\section*{Apparent Preston exponent of threshold and chemical-offset laws}

\textbf{Lecturer.} Preston's law for chemical-mechanical polishing sets the removal rate $RR$, a thickness per unit time, equal to $kPV$. Here $P$ is the polishing pressure, $V$ the relative speed of pad and wafer, and $k$ a coefficient with the unit of an inverse pressure. We compare two laws that add one constant to it:
\begin{equation}
RR = kV\,(P-P_t)\quad (P>P_t), \qquad RR=0 \quad (P\le P_t),
\label{thr}
\end{equation}
\begin{equation}
RR = kPV + R_0 .
\label{off}
\end{equation}
The first has a threshold pressure $P_t>0$. The second has a chemical offset $R_0>0$, a removal rate that depends on neither pressure nor speed. The premises are that $k$, $P_t$ and $R_0$ are positive constants, that $P$ and $V$ are positive, and that $V$ is held fixed while $P$ is varied, unless I say otherwise.

\textbf{Student.} Both laws are straight lines in $P$. Why would anyone get a pressure exponent other than 1 from them?

\textbf{Lecturer.} Because an exponent is a slope on logarithmic axes, and a straight line with an intercept is curved there. Define
\begin{equation}
x=\ln\frac{P}{P_{\rm ref}},\qquad y=\ln\frac{RR}{RR_{\rm ref}},\qquad
n(P)=\frac{dy}{dx}=\frac{P}{RR}\,\frac{\partial RR}{\partial P}.
\label{def}
\end{equation}
The reference values make the logarithms dimensionless. They add constants to $x$ and $y$, so they drop out of $n$. For a power law $RR=KP^{m}$ with constant $K$ and $m$, the definition gives $n=m$ at every pressure. That is why $n$ is called the apparent Preston exponent.

\textbf{Student.} For the threshold law the logarithm fails when $RR=0$.

\textbf{Lecturer.} So we restrict the exponent to $P>P_t$. There $\partial RR/\partial P=kV$, and \eqref{def} gives
\begin{equation}
n_{\rm thr}(P)=\frac{P\,kV}{kV(P-P_t)}=\frac{P}{P-P_t}=1+\frac{P_t}{P-P_t}>1 .
\label{nthr}
\end{equation}
The inequality holds because $P_t$ and $P-P_t$ are both positive. For the offset law the derivative is again $kV$, but the rate in the denominator is larger than $kPV$:
\begin{equation}
n_{\rm off}(P)=\frac{kPV}{kPV+R_0}=1-\frac{R_0}{kPV+R_0}<1 .
\label{noff}
\end{equation}
This exponent is also positive, since numerator and denominator are.

\subsection*{One equation for both exponents}

\textbf{Student.} Suppose I measure an exponent above 1. Could I not keep it as a material constant and use it at any pressure?

\textbf{Lecturer.} Let us test that against the two laws. Write both as
\begin{equation}
RR=aP+b,\qquad a=kV>0,
\label{common}
\end{equation}
with $b=-kVP_t$ for the threshold law and $b=R_0$ for the offset law. Then $n=aP/(aP+b)$ and $1-n=b/(aP+b)$. Differentiate $n$ with respect to $x$, using $d/dx=P\,d/dP$:
\begin{equation}
\frac{dn}{dx}=P\,\frac{a(aP+b)-aP\,a}{(aP+b)^2}
=\frac{aP\,b}{(aP+b)^2}=n(1-n).
\label{logistic}
\end{equation}
The last step is the product of the two fractions for $n$ and $1-n$.

\textbf{Student.} What does the sign tell me?

\textbf{Lecturer.} For the threshold law $n>1$, so $n(1-n)<0$ and the exponent falls as the pressure rises. For the offset law $0<n<1$, so $n(1-n)>0$ and the exponent rises. A constant exponent would require $n(1-n)=0$, that is $n=0$ or $n=1$. Equations \eqref{nthr} and \eqref{noff} exclude both values at finite pressure. Neither law is therefore a power law on any interval of pressure.

\textbf{Student.} And at high pressure?

\textbf{Lecturer.} Divide numerator and denominator of $n$ by $aP$:
\begin{equation}
n=\frac{1}{1+b/(aP)}\;\longrightarrow\;1\qquad (P\to\infty).
\label{limit}
\end{equation}
The threshold exponent approaches 1 from above and the offset exponent approaches it from below. At the other end, $n_{\rm thr}$ grows without bound as $P$ falls towards $P_t$, while $n_{\rm off}$ tends to 0 as $P$ tends to 0.

\subsection*{From the local slope to a fitted exponent}

\textbf{Student.} I object to the word ``exponent'' here. You have a derivative at a point. I have a handful of wafers at different pressures and a regression line. Why should the regression care about your derivative?

\textbf{Lecturer.} Because the regression slope is a weighted mean of that derivative. Take $N\ge2$ distinct pressures $P_1<P_2<\dots<P_N$, all above $P_t$ in the threshold case. Let the rates follow the law without scatter, and give every point equal weight. The fit minimises
\begin{equation}
Q(\alpha,\beta)=\sum_{i=1}^{N}\left(y_i-\alpha-\beta x_i\right)^2 .
\label{Q}
\end{equation}
Setting $\partial Q/\partial\alpha=0$ gives $\alpha=\bar y-\beta\bar x$, where bars denote means over the points. Setting $\partial Q/\partial\beta=0$ then gives
\begin{equation}
\sum_i x_i\left[(y_i-\bar y)-\beta(x_i-\bar x)\right]=0 .
\end{equation}
The brackets sum to zero, so $x_i$ in front may be replaced by $x_i-\bar x$. Since also $\sum_i(x_i-\bar x)\bar y=0$,
\begin{equation}
\beta=\frac{1}{S}\sum_i (x_i-\bar x)\,y_i,\qquad S=\sum_i(x_i-\bar x)^2>0 .
\label{beta}
\end{equation}
$Q$ is a convex quadratic, so this stationary point is its minimum. The number $\beta$ is the fitted exponent.

\textbf{Student.} I still see rates in that formula, and no derivative.

\textbf{Lecturer.} Recover each rate by integrating the slope from the lowest pressure:
\begin{equation}
y_i=y_1+\int_{x_1}^{x_i} n(x)\,dx .
\end{equation}
Insert this in \eqref{beta}. The constant $y_1$ drops out because the deviations sum to zero. At a given $x$, the integrand $n(x)$ contributes to exactly those points with $x_i>x$. Exchanging the finite sum and the integral gives
\begin{equation}
\beta=\int_{x_1}^{x_N} w(x)\,n(x)\,dx,\qquad
w(x)=\frac1S\sum_{i:\,x_i>x}(x_i-\bar x).
\label{weight}
\end{equation}

\textbf{Student.} Some deviations are negative. What prevents the weight from being negative too?

\textbf{Lecturer.} Take $x_1<x<x_N$ and consider two cases. If $x\ge\bar x$, every term in the sum has $x_i>x\ge\bar x$ and is positive. If $x<\bar x$, use the fact that all deviations sum to zero:
\begin{equation}
\sum_{i:\,x_i>x}(x_i-\bar x)=\sum_{i:\,x_i\le x}(\bar x-x_i)>0 ,
\end{equation}
because each $x_i$ on the right is at most $x$, which is below $\bar x$. So $w>0$ inside the window. To find its integral, apply \eqref{weight} to the line $y=x$, for which $n=1$ and \eqref{beta} gives $\beta=1$. Hence
\begin{equation}
\int_{x_1}^{x_N}w(x)\,dx=1 .
\label{norm}
\end{equation}
The fitted exponent is a true weighted mean of the local exponent over the pressure window.

\textbf{Student.} Show me the simplest case.

\textbf{Lecturer.} With two pressures, $w=1/(x_2-x_1)$ throughout the window. For the threshold law the fitted slope is then
\begin{equation}
\beta=\frac{\ln\left[(P_2-P_t)/(P_1-P_t)\right]}{\ln(P_2/P_1)} ,
\label{two}
\end{equation}
which is the plain average of $n_{\rm thr}$ over $\ln P$. Both $k$ and $V$ have cancelled.

\subsection*{Why the window matters}

\textbf{Student.} A mean could still come out the same for two windows.

\textbf{Lecturer.} Monotonicity rules that out when one window is a scaled copy of the other. First, a weighted mean of a strictly monotonic function lies strictly between its end values:
\begin{equation}
n_{\rm thr}(P_N)<\beta_{\rm thr}<n_{\rm thr}(P_1),\qquad
n_{\rm off}(P_1)<\beta_{\rm off}<n_{\rm off}(P_N).
\label{bounds}
\end{equation}
So the threshold law yields a fitted exponent above 1, and the offset law one below 1. Next, multiply every pressure by the same factor $\lambda>1$. Each $x_i$ moves by $\ln\lambda$, and so does $\bar x$. The deviations and $S$ stay the same, so the weight is merely translated:
\begin{equation}
\beta(\lambda)=\int_{x_1}^{x_N}w(x)\,n(x+\ln\lambda)\,dx .
\label{shift}
\end{equation}
For the threshold law the integrand is smaller at every $x$ than it was for $\lambda=1$, so $\beta$ falls. For the offset law it is larger, so $\beta$ rises. As $\lambda\to\infty$, both end values in \eqref{bounds} tend to 1 by \eqref{limit}, and $\beta$ is squeezed to 1 between them.

\textbf{Student.} Then could speed shift my pressure exponent as well?

\textbf{Lecturer.} In the offset law, yes. By \eqref{noff}, $n_{\rm off}$ depends on $P$ and $V$ through their product, so raising $V$ by a factor $\lambda$ at fixed pressures has the same effect as raising all the pressures by $\lambda$. In the threshold law $V$ cancels from \eqref{nthr}, and the pressure exponent does not respond to it. The speed exponents at fixed pressure differ too:
\begin{equation}
\left.\frac{\partial\ln RR}{\partial\ln V}\right|_{\rm thr}=1,\qquad
\left.\frac{\partial\ln RR}{\partial\ln V}\right|_{\rm off}=\frac{kPV}{kPV+R_0}=n_{\rm off}.
\label{speed}
\end{equation}

\subsection*{What happens outside the window}

\textbf{Student.} If my power law goes nicely through the points, why not extend it to a lower pressure?

\textbf{Lecturer.} Its error there has a definite sign. Take $N\ge3$ and the threshold law, and let $r(x)=y(x)-\alpha-\beta x$ be the curve minus the fitted line. By \eqref{logistic}, $d^2r/dx^2=dn/dx<0$, so $r$ is strictly concave. The two fit conditions say
\begin{equation}
\sum_i r(x_i)=0,\qquad \sum_i x_i\,r(x_i)=0 .
\label{res}
\end{equation}

\textbf{Student.} What do those two sums say about the sign?

\textbf{Lecturer.} The residuals cannot all vanish, since a strictly concave function has at most two zeros and there are at least three points. If they had no sign change, the first sum could not vanish. If they had a single sign change, choose $s$ between the two groups of opposite sign. The combination $\sum_i(x_i-s)\,r(x_i)$ must be zero by \eqref{res}, yet all its nonzero terms would have one sign. So there are at least two sign changes, and concavity fixes their order as negative, positive, negative.

\textbf{Student.} That settles the sign at the points, not beyond them.

\textbf{Lecturer.} Concavity does the rest. Having fallen from a positive to a negative value inside the window, $r$ continues to fall to the right. The mirrored argument applies to the left. Thus $r<0$ outside the window, as long as $P>P_t$, and the fitted power law overestimates the threshold-law rate there. For the offset law $dn/dx>0$, every sign reverses, and the extrapolated power law underestimates the rate.

\subsection*{A ceria slurry on oxide}

\textbf{Student.} Put numbers in. I want to see two different exponents from one slurry.

\textbf{Lecturer.} Consider a model ceria slurry polishing oxide according to \eqref{thr}, with the given threshold $P_t=10$ kPa. Window A has the pressures 15, 22 and 30 kPa. Window B has each of them doubled. Choose $P_{\rm ref}=P_t$ and $RR_{\rm ref}=kVP_t$, so that $x=\ln(P/P_t)$ and $y=\ln[(P-P_t)/P_t]$. No value of $k$ or $V$ is needed.

\begin{center}
\begin{tabular}{ccccc}
Window & $P$ (kPa) & $x$ & $y$ & $n_{\rm thr}$ \\ \hline
A & 15 & $0.405$ & $-0.693$ & 3.000 \\
A & 22 & $0.788$ & $0.182$ & 1.833 \\
A & 30 & $1.099$ & $0.693$ & 1.500 \\
B & 30 & $1.099$ & $0.693$ & 1.500 \\
B & 44 & $1.482$ & $1.224$ & 1.294 \\
B & 60 & $1.792$ & $1.609$ & 1.200
\end{tabular}
\end{center}

Both windows have the same deviations $x_i-\bar x$, with $S=0.2411$. Equation \eqref{beta} gives
\begin{equation}
\beta_A=2.01,\qquad \beta_B=1.32.
\end{equation}
Each value lies between the local exponents at the ends of its window, as \eqref{bounds} requires, and the higher window gives the smaller exponent.

\textbf{Student.} And if I extend the fit of window B down to 15 kPa?

\textbf{Lecturer.} The fitted line there gives $\bar y_B+\beta_B(x-\bar x_B)$ with $x=0.405$. Subtract the threshold-law value $y=-0.693$ and exponentiate:
\begin{equation}
\frac{RR_{\rm fit}}{RR}=\exp\left[\bar y_B+\beta_B(x-\bar x_B)-y\right]=1.61.
\end{equation}
The ratio exceeds 1, as the concavity argument requires. In this model a single threshold law, with the same $k$, $V$ and $P_t$ throughout, produces both exponents; the change from $\beta_A$ to $\beta_B$ comes from the pressure window.

The plot below shows the threshold law for $P_t=10$ kPa on logarithmic axes, with the rate in units of $kVP_t$, together with the power laws fitted to the two windows, which share the point at 30 kPa. The curve flattens as the pressure rises, so the line through window B is less steep than the line through window A. Outside its own window each line runs above the curve.

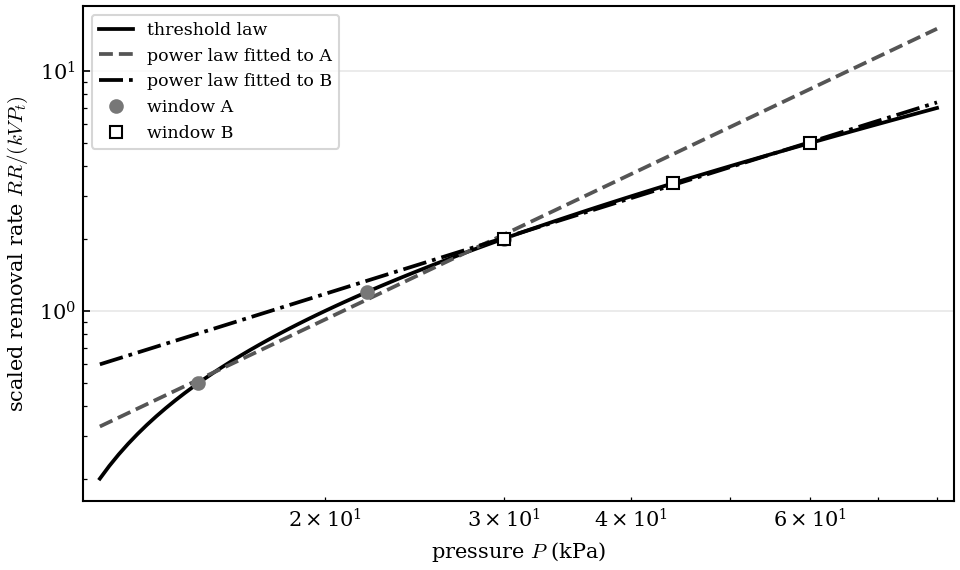

